# Peak of the intermediate in successive fluorine abstraction

## 1. Reactions and premises

Atomic fluorine removes hydrogen from water in two steps:

$$\mathrm{F+H_2O\to HF+OH}\quad(k_1),\qquad \mathrm{F+OH\to HF+O}\quad(k_2).$$

Write A for $\mathrm{H_2O}$, B for $\mathrm{OH}$, C for $\mathrm{O}$. Square brackets denote number densities, and a subscript 0 marks the value at $t=0$.

Premises:

1. Both steps are irreversible and of first order in each reactant.
2. These two steps are the sole sources and losses of A, B and C. Reactions of OH with itself or with O, and wall losses of A, B and C, are thereby excluded.
3. At $t=0$ there is A but no B and no C: $[\mathrm A]_0>0$, $[\mathrm B]_0=[\mathrm C]_0=0$.
4. The ratio $r=k_2/k_1>0$ is constant. The coefficient $k_1>0$ itself may vary in time.
5. The gas parcel is uniformly mixed and has constant volume. Section 7 lifts the condition on the volume.
6. $[\mathrm F](t)\ge 0$ is piecewise continuous and otherwise arbitrary. It may be fed, pulsed, lost at walls or consumed by the two steps.

For a parcel carried along an exhaust line without mixing with its neighbours, $t$ is the time since the parcel's starting point.

The rate equations are

$$\frac{d[\mathrm A]}{dt}=-k_1[\mathrm F][\mathrm A],\tag{1}$$

$$\frac{d[\mathrm B]}{dt}=k_1[\mathrm F][\mathrm A]-r\,k_1[\mathrm F][\mathrm B],\tag{2}$$

$$\frac{d[\mathrm C]}{dt}=r\,k_1[\mathrm F][\mathrm B].\tag{3}$$

Their sum vanishes, so $[\mathrm A]+[\mathrm B]+[\mathrm C]=[\mathrm A]_0$. This is the conservation of oxygen atoms within the three species.

Scaled densities:

$$a=\frac{[\mathrm A]}{[\mathrm A]_0},\qquad b=\frac{[\mathrm B]}{[\mathrm A]_0},\qquad c=\frac{[\mathrm C]}{[\mathrm A]_0},\qquad a+b+c=1.$$

## 2. The fluorine dose replaces time

Every term in (1)–(3) carries the factor $k_1[\mathrm F]$. Define the dimensionless dose

$$s(t)=\int_0^t k_1(t')\,[\mathrm F](t')\,dt',\qquad \dot s=k_1[\mathrm F]\ge 0.\tag{4}$$

The dose starts at zero and never decreases. With it,

$$\dot a=-\dot s\,a,\qquad \dot b=\dot s\,(a-rb).\tag{5}$$

**Solution for A.** Multiply by the integrating factor $e^{s}$:

$$\frac{d}{dt}\left(a\,e^{s}\right)=(\dot a+\dot s\,a)e^{s}=0.$$

Since $a=1$ at $s=0$,

$$a=e^{-s}.\tag{6}$$

**Solution for B.** Multiply by $e^{rs}$ and insert (6):

$$\frac{d}{dt}\left(b\,e^{rs}\right)=(\dot b+r\dot s\,b)e^{rs}=\dot s\,a\,e^{rs}=\dot s\,e^{(r-1)s}.\tag{7}$$

For $r\ne1$ the right side is the time derivative of $(e^{(r-1)s}-1)/(r-1)$. This function and $b\,e^{rs}$ both vanish at $t=0$, so they are equal. Multiplication by $e^{-rs}$ gives

$$b(s)=\frac{e^{-s}-e^{-rs}}{r-1}\qquad(r\ne1).\tag{8}$$

For $r=1$ the right side of (7) is $\dot s$, hence $b\,e^{s}=s$ and

$$b(s)=s\,e^{-s}\qquad(r=1).\tag{9}$$

No step divided by $[\mathrm F]$. Intervals without fluorine are therefore covered: $s$ stands still there, and so do $a$, $b$ and $c$.

Consequence: two fluorine histories with the same $r$ run through the same curve $b(s)$. They differ in the speed along the curve and in the dose at which they stop.

## 3. Position of the maximum

**Case $r\ne1$.** Differentiate (8) with respect to $s$ and take out $e^{-s}$:

$$\frac{db}{ds}=\frac{r e^{-rs}-e^{-s}}{r-1}=e^{-s}\,\frac{r e^{-(r-1)s}-1}{r-1}.\tag{10}$$

The derivative vanishes when $e^{(r-1)s}=r$, that is, at

$$s^*=\frac{\ln r}{r-1}.\tag{11}$$

The numerator and denominator of (11) have the same sign, so $s^*>0$ on both sides of $r=1$.

The sign of (10) shows that this point is the maximum:

- For $r>1$ the denominator is positive. The bracket $r e^{-(r-1)s}-1$ starts at $r-1>0$ and falls steadily through zero at $s^*$.
- For $r<1$ the denominator is negative. The bracket starts at $r-1<0$ and rises steadily through zero at $s^*$.

In both cases $db/ds>0$ before $s^*$ and $db/ds<0$ after it. The stationary point is unique, and it is the global maximum over $s\ge0$.

**Case $r=1$.** From (9), $db/ds=(1-s)e^{-s}$. This is positive for $s<1$ and negative for $s>1$, so $s^*=1$.

## 4. Height of the maximum

At the maximum, $db/ds=a-rb=0$. Formation and removal of B balance there:

$$a^*=r\,b^*.\tag{12}$$

For $r\ne1$, equations (6) and (11) give

$$a^*=e^{-s^*}=\exp\left(-\frac{\ln r}{r-1}\right)=r^{-1/(r-1)}.$$

Division by $r$ adds $-1$ to the exponent:

$$-\frac{1}{r-1}-1=-\frac{1+(r-1)}{r-1}=-\frac{r}{r-1}.$$

For $r=1$, equation (9) at $s=1$ gives $e^{-1}$. Together:

$$\boxed{\;\frac{[\mathrm B]_{\max}}{[\mathrm A]_0}=b^*=\begin{cases}r^{-r/(r-1)}, & r\neq1,\\[2pt] 1/e, & r=1,\end{cases}\qquad\text{provided the dose reaches } s^*.\;}\tag{13}$$

Here $s^*=\ln r/(r-1)$ for $r\ne1$ and $s^*=1$ for $r=1$.

The proviso concerns the total dose $s_\infty=\int_0^\infty k_1[\mathrm F]\,dt$:

- If $s$ attains $s^*$ at a finite time, B attains $b^*$ at that time.
- If $s_\infty=s^*$ is approached but not attained, $b^*$ is the limiting value of B.
- If $s_\infty<s^*$, B never decreases. Its upper bound is $b(s_\infty)<b^*$.

Under the proviso, the history of fluorine sets the time of the peak and leaves its height unchanged.

Two cases can be checked by hand. For $r=2$, $s^*=\ln2$, and (8) gives $b^*=1/2-1/4=1/4$, equal to $2^{-2}$. For $r=1/2$, the exponent $-r/(r-1)$ equals 1, and $b^*=1/2$.

## 5. Properties of the result

**Continuity at $r=1$.** Put $r=1+\epsilon$. Then

$$\ln b^*=-\frac{(1+\epsilon)\ln(1+\epsilon)}{\epsilon}\to-1\qquad(\epsilon\to0),$$

because $\ln(1+\epsilon)/\epsilon\to1$. The two branches of (13) join at $1/e$.

**Dependence on $r$.** For $r\ne1$,

$$\frac{d\ln b^*}{dr}=-\frac{(\ln r+1)(r-1)-r\ln r}{(r-1)^2}=-\frac{r-1-\ln r}{(r-1)^2}<0,\tag{14}$$

since $\ln r<r-1$ for positive $r\ne1$. With the continuity at $r=1$, the peak falls strictly as $r$ grows. A given peak ratio between 0 and 1 thus belongs to one value of $r$.

**Limits.** As $r\to0$, $r\ln r\to0$ and $b^*\to1$: A is converted to B before B is attacked. As $r\to\infty$,

$$r\,b^*=r^{-1/(r-1)}\to1,$$

because $\ln r/(r-1)\to0$. The peak then approaches $1/r$.

The peak height $b^*$ lies furthest below its limiting forms at $r=1$ and approaches them on both sides. It is plotted from (13) against $r$ on logarithmic axes, for any fluorine history whose dose reaches $s^*$. The limiting forms are drawn as 1 for $r<1$ and as $1/r$ for $r>1$.

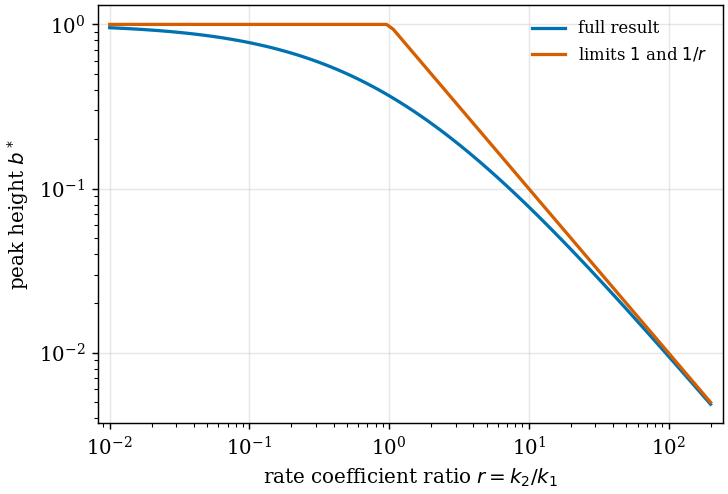

**Shape near the peak.** Differentiating $db/ds=a-rb$ once more gives $d^2b/ds^2=-a-r\,db/ds$. At $s^*$ the last term vanishes, and (12) leaves $-r b^*$. Hence

$$b(s^*+\delta)=b^*\left(1-\frac{r\,\delta^2}{2}\right)+O(\delta^3).\tag{15}$$

An error $\delta$ in the dose changes the height in second order.

## 6. Fluorine consumption and the time of the peak

The proviso in (13) can be turned into a condition on the initial fluorine. Take a closed parcel with constant $k_1$, no fluorine source after $t=0$, and a first-order wall loss of F with rate constant $k_w\ge0$. Each abstraction consumes one F:

$$\frac{d[\mathrm F]}{dt}=-k_1[\mathrm F][\mathrm A]-r k_1[\mathrm F][\mathrm B]-k_w[\mathrm F].\tag{16}$$

Equation (16) has the form $d[\mathrm F]/dt=-\lambda(t)[\mathrm F]$ with bounded $\lambda$. Therefore $[\mathrm F]$ stays positive at finite times if $[\mathrm F]_0>0$, and division by $\dot s=k_1[\mathrm F]$ is allowed:

$$\frac{d[\mathrm F]}{ds}=-[\mathrm A]_0\,(a+rb)-\frac{k_w}{k_1}.\tag{17}$$

The two integrals follow from the kinetics:

$$\int_0^s a\,ds'=1-a,\qquad \int_0^s r\,b\,ds'=c=1-a-b.$$

The first counts A molecules attacked, the second B radicals attacked, each per initial A. Their sum is the number of F atoms consumed by abstraction per initial A:

$$g(s)=2-2a(s)-b(s).\tag{18}$$

It is also the number of HF molecules formed per initial A, since each abstraction forms one HF. Integration of (17) yields

$$[\mathrm F](s)=[\mathrm F]_0-[\mathrm A]_0\,g(s)-\frac{k_w}{k_1}\,s.\tag{19}$$

At the peak, $a^*=rb^*$ turns (18) into

$$g^*=2-(2r+1)\,b^*.\tag{20}$$

The fluorine used up to the peak is therefore

$$[\mathrm F]_{\rm req}=[\mathrm A]_0\left[2-(2r+1)b^*\right]+\frac{k_w}{k_1}\,s^*.\tag{21}$$

**Sufficient fluorine.** If $[\mathrm F]_0>[\mathrm F]_{\rm req}$, then (19) is positive over the whole range $0\le s\le s^*$, because its right side decreases with $s$. From $dt=ds/(k_1[\mathrm F])$, the peak occurs at the finite time

$$t^*=\int_0^{s^*}\frac{ds}{k_1\,[\mathrm F](s)}.\tag{22}$$

**Insufficient fluorine.** If $0<[\mathrm F]_0<[\mathrm F]_{\rm req}$, the right side of (19) has one zero $s_e$ between 0 and $s^*$. By (17), the slope of $[\mathrm F](s)$ is bounded in magnitude by $M=[\mathrm A]_0(1+r)+k_w/k_1$, since $a$ and $b$ do not exceed 1. Hence $[\mathrm F](s)\le M(s_e-s)$, and

$$t\ge\frac{1}{k_1M}\int_0^s\frac{ds'}{s_e-s'}=\frac{1}{k_1M}\ln\frac{s_e}{s_e-s}.$$

The time grows without bound as $s\to s_e$. The dose tends to $s_e$, and B rises towards $b(s_e)<b^*$ without passing through a maximum.

**Borderline.** If $[\mathrm F]_0=[\mathrm F]_{\rm req}$, the same bound holds with $s_e=s^*$. The height $b^*$ is approached as $t\to\infty$.

## 7. Dilution with inert gas

Let the parcel volume $V(t)$ change by expansion or by uniform mixing with a gas that contains none of A, B and C and does not react with them. Let $N_X=V[X]$ be the number of particles of species $X$. Abstraction is the sole process that changes $N_{\mathrm A}$ and $N_{\mathrm B}$, so

$$\dot N_{\mathrm A}=-k_1[\mathrm F]N_{\mathrm A},\qquad \dot N_{\mathrm B}=k_1[\mathrm F]N_{\mathrm A}-r k_1[\mathrm F]N_{\mathrm B}.$$

These are (1) and (2) with particle numbers in place of densities. The derivation carries over, and under the same dose condition

$$\frac{N_{\mathrm B,\max}}{N_{\mathrm A,0}}=b^*.\tag{23}$$

The density ratio at any moment is $[\mathrm B]/[\mathrm A]_0=b(s)\,V_0/V$. With changing volume, (13) therefore applies to particle numbers. Dilution lowers $[\mathrm F]$ and with it the rate at which the dose accumulates, but the curve $b(s)$ stays the same.

## 8. Numerical illustration: moist $\mathrm{NF_3}$ plasma effluent

Consider a model effluent downstream of an $\mathrm{NF_3}$ plasma, at constant volume, 300 K and 100 Pa. At $t=0$ it contains water at a mole fraction of 0.001 and atomic fluorine at a mole fraction of 0.003. The premises of section 1 hold, and the other constituents act as inert gas.

Assumed parameters of the model:

- $k_1=$ 10⁻¹¹ $\mathrm{cm^3\,s^{-1}}$,
- $k_2=$ 3 × 10⁻¹¹ $\mathrm{cm^3\,s^{-1}}$,
- $k_w=$ 500 $\mathrm{s^{-1}}$ for the wall loss of F.

**Densities.** The ideal-gas law gives a total density $p/(k_{\mathrm B}T)$ of 2.41 × 10¹⁶ $\mathrm{cm^{-3}}$. Multiplication by the mole fractions gives

- $[\mathrm{H_2O}]_0=$ 2.41 × 10¹³ $\mathrm{cm^{-3}}$,
- $[\mathrm F]_0=$ 7.24 × 10¹³ $\mathrm{cm^{-3}}$.

**Peak.** The ratio is $r=$ 3. Equations (11) and (13) give $s^*=$ 0.549 and $b^*=$ 0.192. The peak OH density is 4.65 × 10¹² $\mathrm{cm^{-3}}$. At that moment the fraction of the initial water still present is $a^*=$ 0.577, and the fraction converted to O is $c^*=$ 0.230.

**Dose condition.** Equation (21) requires 4.32 × 10¹³ $\mathrm{cm^{-3}}$ of fluorine. The initial density exceeds this, so the peak is reached. The fluorine left at the peak is 2.92 × 10¹³ $\mathrm{cm^{-3}}$.

**Three histories.** All start from the same $[\mathrm F]_0$. In the first, a feed holds $[\mathrm F]$ constant, so $t^*=s^*/(k_1[\mathrm F]_0)$. The other two follow from (22), without and with wall loss.

| History of F | $t^*$ (ms) | $[\mathrm{OH}]_{\max}/[\mathrm{H_2O}]_0$ |
|---|---|---|
| held constant | 0.758 | 0.192 |
| consumed by abstraction | 0.854 | 0.192 |
| consumed and lost at walls | 1.15 | 0.192 |

The peak comes later with each added fluorine loss, while its height stays the same.

**Too little fluorine.** Lower the initial fluorine mole fraction to 0.0005 and keep the wall loss. The initial density of 1.21 × 10¹³ $\mathrm{cm^{-3}}$ is below the required value. The zero of (19) lies at $s_e=$ 0.157, and $[\mathrm{OH}]/[\mathrm{H_2O}]_0$ rises towards 0.115, below $b^*$. These densities, times and ratios are results of the model with its assumed rate constants.